\section*{A wrong attempt at the residual-resistivity dipole}

\paragraph{Warning: the sign will come out wrong.}
The attempt below takes a pile-up of electrons for a positive potential, and its result, Eq.~\eqref{eq:wrong}, is wrong. The steps up to and including Eq.~\eqref{eq:pile} are sound and are used again in the mended derivation.

\paragraph{On the premises.}
The metal is an unbounded, degenerate gas of free electrons with mass $m$, charge $-e$ ($e>0$) and density $n$; units are SI. The Fermi wave number is $k_F=(3\pi^2n)^{1/3}$, the Fermi speed is $v_F=\hbar k_F/m$, and the density of states per volume at the Fermi level, both spins included, is $N=3n/(mv_F^2)$. Background scattering is elastic and isotropic, with mean free path $\ell$. The electrons move semiclassically, so interference and the Friedel oscillations are left out, and we work to first order in the drift speed $v_d$.

The defect is fixed at the origin, is spherically symmetric and scatters elastically. It is treated as a point, and the electrons that reach it have the distribution of the defect-free metal. Accordingly the distance $r$ and the length $\ell$ are taken to be large compared with both $1/k_F$ and the size of the defect. The symbol $\phi$ denotes the part of the electrostatic potential that is due to the defect and proportional to the current.

\paragraph{On the directions.}
The electrons drift along $+z$, and $\theta$ is measured from this direction: downstream is $\theta=0$, upstream is $\theta=\pi$. The conventional current density, of magnitude $j=nev_d$, points along $-z$, as does the applied field $E$. The Drude balance $e|E|=mv_Fv_d/\ell$ gives the potential without the defect,
\begin{equation}
\Phi_0=\frac{mv_Fv_d}{e\ell}\,z .
\label{eq:background}
\end{equation}
In a resistor the electrons drift towards higher potential.

\paragraph{Why the transport cross-section appears.}
The drift displaces the Fermi sphere by the momentum $mv_d$. In the direction of a unit vector $\mathbf u$ this raises the energy of the Fermi surface by $mv_Fv_du_z$, so the excess of electrons per volume and solid angle is
\begin{equation}
g(\mathbf u)=\frac{N}{4\pi}\,mv_Fv_d\,u_z .
\label{eq:g}
\end{equation}
Let $\sigma(\gamma)$ be the differential cross-section for deflection through the angle $\gamma$, and $\sigma_t$ its integral over solid angle. The net number of electrons that the defect sends into the direction $\mathbf u$, per time and solid angle, is gain minus loss:
\begin{equation}
Q(\mathbf u)=v_F\left[\int\sigma(\gamma)\,g(\mathbf u')\,d\Omega'-\sigma_t\,g(\mathbf u)\right].
\end{equation}
If $\chi$ is the azimuth of $\mathbf u'$ about $\mathbf u$, then $u'_z=u_z\cos\gamma+\sqrt{1-u_z^2}\,\sin\gamma\cos\chi$. The second term integrates to zero, which leaves
\begin{equation}
Q(\mathbf u)=-v_FS\,g(\mathbf u),\qquad
S=\int\sigma(\gamma)\,(1-\cos\gamma)\,d\Omega .
\label{eq:Q}
\end{equation}
The $1$ in the transport cross-section $S$ is the shadow of the defect, and the $\cos\gamma$ is the part of the shadow that the scattered electrons refill.

\paragraph{Where the electrons pile up.}
For $r\ll\ell$ both the scattered electrons and the shadow travel outwards along straight rays at the speed $v_F$. Before the gas responds to any potential, they change the density by $Q/(v_Fr^2)$, with $\mathbf u$ along the ray:
\begin{equation}
\delta n_0=-eNP\,\frac{\cos\theta}{r^2},\qquad
P\equiv\frac{mv_Fv_dS}{4\pi e}>0 .
\label{eq:pile}
\end{equation}
There is an excess of electrons upstream and a deficit downstream.

\paragraph{The wrong step and the wrong answer.}
The attempt now argues: ``Where electrons pile up, the potential is high. An excess $\delta n_0$ fills the band higher by $\delta n_0/N$, and division by $e$ turns this into volts.'' It writes
\begin{equation}
\phi_{\rm wrong}=+\frac{\delta n_0}{eN}\qquad\text{(wrong)}
\label{eq:slip}
\end{equation}
and concludes that
\begin{equation}
\phi_{\rm wrong}=-\frac{mv_Fv_dS}{4\pi e}\,\frac{\cos\theta}{r^2}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\section*{The symptom}

\paragraph{Add up the dipoles: the resistivity is negative.}
Spread independent defects over the plane $z=0$, with $n_s$ per area, and hold the current fixed. The sum uses the dipole form also for $r>\ell$, which Eq.~\eqref{eq:mu} will justify. With $s$ the distance from the $z$ axis,
\begin{equation}
\int_0^\infty\frac{z}{(s^2+z^2)^{3/2}}\,2\pi s\,ds=2\pi\,\operatorname{sgn}z .
\label{eq:sheet}
\end{equation}
Dipoles $\pm P\cos\theta/r^2$ therefore make the potential step by $\pm4\pi Pn_s$ in the direction of the drift. A stack of such sheets, with $n_v$ defects per volume, adds the mean gradient $\pm4\pi Pn_v$. Equation~\eqref{eq:wrong} has the lower sign, which opposes the gradient of Eq.~\eqref{eq:background}. Division by $j$ gives
\begin{equation}
\Delta\rho_{\rm wrong}=-\frac{mv_Fn_vS}{ne^2}\qquad\text{(wrong)}.
\end{equation}
Adding obstacles would lower the resistance and the Joule heat.

\paragraph{Momentum balance demands the opposite.}
By Eqs.~\eqref{eq:g} and \eqref{eq:Q}, the electrons hand momentum to one defect at the rate
\begin{equation}
F=-\int mv_Fu_z\,Q(\mathbf u)\,d\Omega=nmv_Fv_dS=4\pi enP .
\label{eq:force}
\end{equation}
This is the wind force on the defect, and it points downstream. To keep the drift steady, the extra field must return the momentum $n_vF$ per volume and time to the electrons. Its force per volume on them is $en\,d\bar\phi/dz$, where $\bar\phi$ is the mean potential of the defects. Hence $d\bar\phi/dz=+4\pi Pn_v$, against the sign just found.

\paragraph{A second symptom: the pile-up doubles.}
A potential $\phi$ lowers the bottom of the band by $e\phi$ and so draws in the extra density $eN\phi$. With Eq.~\eqref{eq:slip} the total change is $\delta n_0+eN\phi_{\rm wrong}=2\,\delta n_0$. But $\cos\theta/r^2$ obeys Laplace's equation for $r>0$, so Poisson's equation requires zero net charge there. The attempt contradicts itself.

\section*{The faulty line}

\paragraph{An energy is not yet a voltage.}
The faulty line is Eq.~\eqref{eq:slip}. The quantity $\delta n_0/N$ is an energy per electron, and to turn it into a potential one must divide by the electron's charge, $-e$. A pile-up of electrons repels further electrons. Their potential energy $-e\phi$ is high there, so $\phi$ is low. Since the slip is a factor of $-1$, it passes any check of dimensions or magnitude.

\paragraph{A change of convention is no rescue.}
Measuring the angle from the conventional current would replace $\cos\theta$ by $-\cos\theta$, but it would do so in the pile-up, Eq.~\eqref{eq:pile}, as well. In either convention Eq.~\eqref{eq:slip} puts the positive potential on the side from which the electrons come.

\section*{The mended derivation}

\paragraph{Keep the two potentials apart.}
Write the occupation of a state of momentum $p\,\mathbf u$ as $f_0(\varepsilon-\Delta)$. Here $f_0$ is the equilibrium Fermi function, $\varepsilon=p^2/2m-e\Phi$ is the energy in the total potential $\Phi$, and $\Delta(\mathbf r,\mathbf u)$ is the shift of the filling level. With $\langle\cdot\rangle$ the average over directions, $\langle\Delta\rangle$ is the shift of the electrochemical potential, and the density changes by $N(\langle\Delta\rangle+e\Phi)$.

Because $\varepsilon$ is constant along a trajectory, the field drops out of the linearised Boltzmann equation. Away from the defect that equation reads
\begin{equation}
\mathbf u\cdot\nabla\Delta+\frac{\Delta-\langle\Delta\rangle}{\ell}=0 .
\end{equation}
The defect-free solution is $\Delta_0=mv_Fv_d(u_z-z/\ell)$. Its anisotropic part reproduces Eq.~\eqref{eq:g}, and its average is $-e\Phi_0$, so the gas is neutral.

The defect adds $\psi$ to $\Delta$ and $\phi$ to $\Phi$. Put $\mu=\langle\psi\rangle$. A shift $\psi$ represents $N\psi/4\pi$ electrons per volume and solid angle, so Eq.~\eqref{eq:Q} enters as a point source of strength $4\pi Q/(Nv_F)$:
\begin{equation}
\mathbf u\cdot\nabla\psi+\frac{\psi-\mu}{\ell}=-4\pi eP\,u_z\,\delta^3(\mathbf r).
\label{eq:boltzmann}
\end{equation}

\paragraph{Why the mean free path drops out.}
Transform with $\tilde\psi=\int\psi\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r$. Equation~\eqref{eq:boltzmann} becomes
\begin{equation}
\tilde\psi=\frac{\tilde\mu-4\pi eP\ell\,u_z}{1+i\ell\,\mathbf q\cdot\mathbf u}.
\label{eq:fourier}
\end{equation}
Let $w$ be the cosine of the angle between $\mathbf u$ and $\mathbf q$. The part of $\mathbf u$ perpendicular to $\mathbf q$ averages to zero, and the two averages needed are
\begin{equation}
A\equiv\left\langle\frac{1}{1+iq\ell w}\right\rangle=\frac{\arctan q\ell}{q\ell},\qquad
\left\langle\frac{u_z}{1+iq\ell w}\right\rangle=\frac{q_z}{q}\,\frac{1-A}{iq\ell}.
\end{equation}
Averaging Eq.~\eqref{eq:fourier} gives $(1-A)\tilde\mu=4\pi i\,eP\,(1-A)\,q_z/q^2$. Since $A<1$ for $q>0$, the factor $1-A$ cancels, and $\ell$ disappears with it. Now $4\pi/q^2$ is the transform of $1/r$, and $iq_z$ stands for $\partial/\partial z$, so
\begin{equation}
\mu=eP\,\frac{\partial}{\partial z}\frac1r=-eP\,\frac{\cos\theta}{r^2}.
\label{eq:mu}
\end{equation}
Thus $N\mu=\delta n_0$: the pile-up found for straight flight holds in this model at any ratio $r/\ell$. What is high upstream is the electrochemical potential of the electrons.

\paragraph{Let Poisson's equation fix the sign.}
The net change of density is $\delta n=N(\mu+e\phi)$, and the charge density is $-e\,\delta n$. Poisson's equation, $\nabla^2\phi=e\,\delta n/\varepsilon_0$, becomes
\begin{equation}
(\nabla^2-\kappa^2)\,\phi=\frac{\kappa^2\mu}{e},\qquad
\kappa^2=\frac{e^2N}{\varepsilon_0},
\end{equation}
where $1/\kappa$ is the Thomas--Fermi screening length. As $\mu$ is harmonic for $r>0$, a particular solution is $-\mu/e$. The decaying homogeneous solution with the same angular form is $(1+\kappa r)e^{-\kappa r}\cos\theta/r^2$. Its coefficient is fixed by requiring $\phi$ to stay bounded at the origin, where the model has no point dipole of charge:
\begin{equation}
\phi=P\,\frac{\cos\theta}{r^2}\left[1-(1+\kappa r)\,e^{-\kappa r}\right].
\label{eq:full}
\end{equation}
Beyond the screening length, $\kappa r\gg1$, the bracket tends to one. The mended form of Eq.~\eqref{eq:slip} is then $\phi=-\delta n_0/(eN)$, and the result is
\begin{equation}
\boxed{\;\phi=+\frac{mv_Fv_dS}{4\pi e}\,\frac{\cos\theta}{r^2}\;}
\label{eq:result}
\end{equation}
with $\theta$ measured from the electron drift. The potential is negative upstream and positive downstream.

\paragraph{Where the charge sits.}
Inserting Eqs.~\eqref{eq:mu} and \eqref{eq:full} into $\delta n$ gives the charge density of the point-defect model,
\begin{equation}
-e\,\delta n=\varepsilon_0\kappa^2P\,(1+\kappa r)\,e^{-\kappa r}\,\frac{\cos\theta}{r^2}.
\end{equation}
It is negative upstream and decays exponentially: far from the defect the potential expels as many electrons as the scattering supplies, which removes the second symptom. The dipole moment of this charge is $4\pi\varepsilon_0P$ along $+z$, and Coulomb's law for that moment returns Eq.~\eqref{eq:result}.

\paragraph{The first symptom is gone too.}
With the upper sign in the sum over sheets, the mean gradient is $+4\pi Pn_v$, as momentum balance requires, and
\begin{equation}
\Delta\rho=+\frac{mv_Fn_vS}{ne^2}.
\label{eq:rho}
\end{equation}
This is the increase obtained from the Drude resistivity $\rho_0=mv_F/(ne^2\ell)$ on replacing $1/\ell$ by $1/\ell+n_vS$. By Eq.~\eqref{eq:force} the result can also be written $\phi=F\cos\theta/(4\pi enr^2)$, so the positive lobe of the dipole points along the wind force.

\section*{The size of the error}

\paragraph{A model for a vacancy in an aluminium line.}
Let the line carry $j=1$~MA/cm$^2$. We represent it by a free-electron metal with an assumed density $n=180$~nm$^{-3}$ and an assumed mean free path $\ell=15$~nm, and the vacancy by an assumed transport cross-section $S=0.05$~nm$^2$. All the figures below belong to this model and are not measured properties of aluminium.

The Fermi energy is $mv_F^2/2=11.6$~eV, the drift speed is $v_d=0.347$~m/s, and the screening length is $1/\kappa=0.0488$~nm. The dipole strength is $P=15.9$~nV\,nm$^2$. At $r=2$~nm we have $k_Fr=35$, $r/\sqrt S=8.9$ and $\kappa r=41$, and the bracket in Eq.~\eqref{eq:full} equals one to the figures quoted.

For the voltage, take a segment of length $L=100$~$\mu$m with an assumed vacancy density $n_v=0.006$~nm$^{-3}$. Without vacancies it drops $\rho_0jL=26.58$~mV, and by Eq.~\eqref{eq:rho} the vacancies add $\Delta\rho\,jL$.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Mended & Wrong \\
\hline
$\phi$ at $2$~nm downstream (nV) & $+3.97$ & $-3.97$ \\
$\phi$ at $2$~nm upstream (nV) & $-3.97$ & $+3.97$ \\
Force along the drift, read from the dipole (eV/cm) & $+359$ & $-359$ \\
Voltage added by the vacancies (mV) & $+0.120$ & $-0.120$ \\
Voltage across the segment (mV) & $26.70$ & $26.46$ \\
\hline
\end{tabular}
\end{center}

\paragraph{How to read the error.}
Beyond the screening length $\phi_{\rm wrong}-\phi=-2\phi$, whatever the parameters. On the axis at $2$~nm the error has the magnitude $7.93$~nV. The voltage across the segment comes out too low by $0.239$~mV, which is the fraction
\begin{equation}
\frac{2n_vS\ell}{1+n_vS\ell}
\end{equation}
of its correct value, here $0.896$\,\%. The total voltage thus keeps its sign, while the dipole, the residual resistivity and the wind force inferred from the dipole are each reversed and in error by twice their own magnitude.

The plot below shows the mended and the wrong potential against $\theta$ at the fixed distance $r=2$~nm from the model vacancy, for $j=1$~MA/cm$^2$. The mended potential falls from $+3.97$~nV downstream to $-3.97$~nV upstream, where the electrons pile up, and the wrong one is its mirror image. The two agree only at $\theta=\pi/2$, where both vanish, and differ most on the axis.

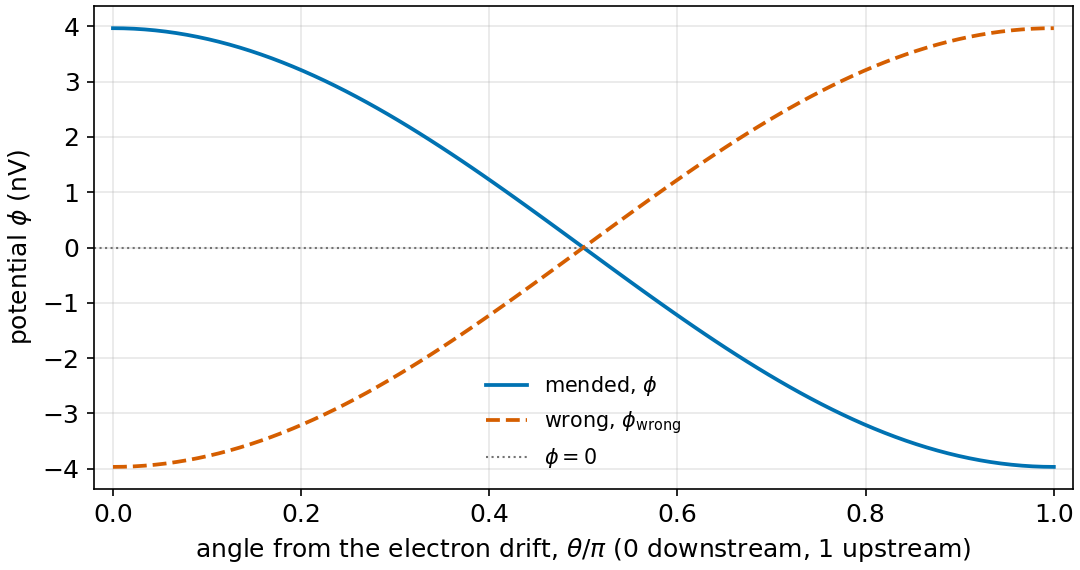

